# A level that sets its own energy

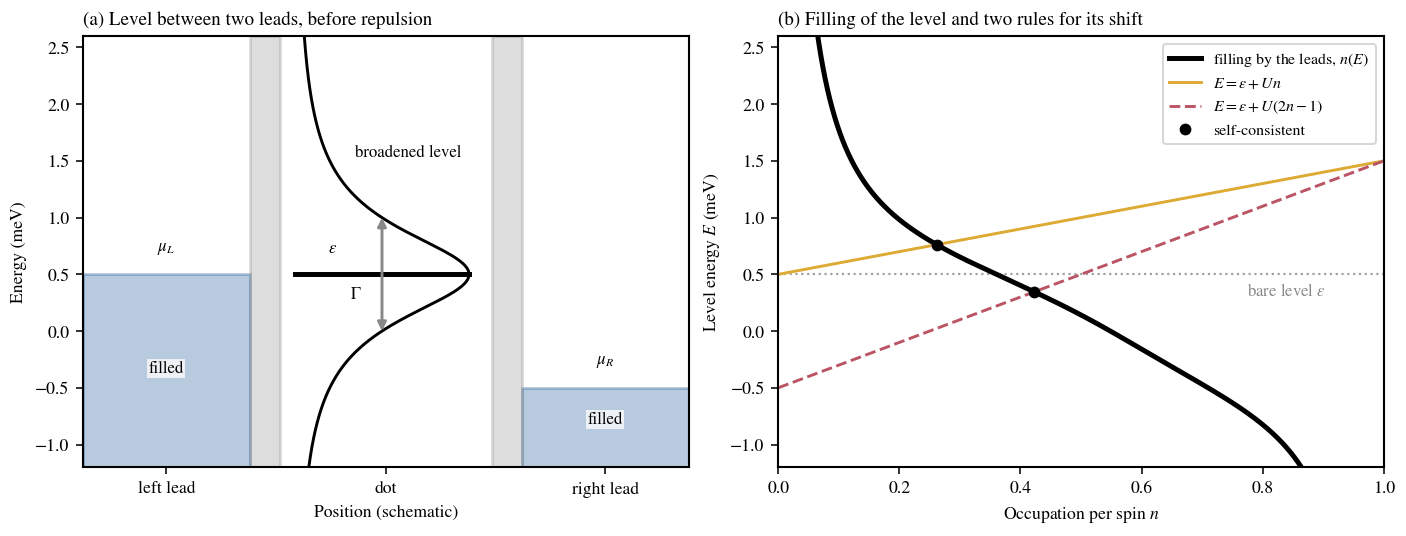

Panel (a) shows a model quantum dot with one level, at energy $\varepsilon$, between two leads filled up to $\mu_L$ and $\mu_R$. Electrons can escape into the leads, so the level has a width $\Gamma$. The left lead is filled up to the level's centre, while the right lead reaches only its lower tail. Together they hold the level partly full.

The black curve in panel (b) gives this filling, $n$ electrons per spin, for any level energy $E$. Follow it upwards: a higher level holds less charge. At the dotted line, the bare level, it gives $n\approx0.36$.

Now let electrons of opposite spin repel with strength $U=1$ meV. In the Hartree approximation, each electron feels only the average charge of the other spin, so the level moves to $E=\varepsilon+Un$, the yellow line. A filling of 0.36 would lift the level to about 0.86 meV. But at that height the black curve gives only $n\approx0.23$, too little charge to hold the level there. Energy and filling agree only where the two lines cross. Read the height of that point above the dotted line: it is the true shift, smaller than the first estimate because the rising level sheds part of the charge that lifts it. Such a solution is called **self-consistent**.

The dashed line replaces $n$ by $2n-1$, the occupation minus the vacancy. It too crosses the black curve exactly once, yet below the dotted line, as if repulsion had lowered the level. The left edge shows why this rule is wrong. At $n=0$ there is nobody to repel, so the shift must vanish; the yellow line obeys this, and the dashed line starts a full $U$ too low. Self-consistency makes a rule agree with the filling. It does not test the rule.

The Hartree picture of one shifted level is reasonable here because $\Gamma$ is as large as $U$. When $\Gamma\ll U$, the level splits into two lines, near $\varepsilon$ and $\varepsilon+U$.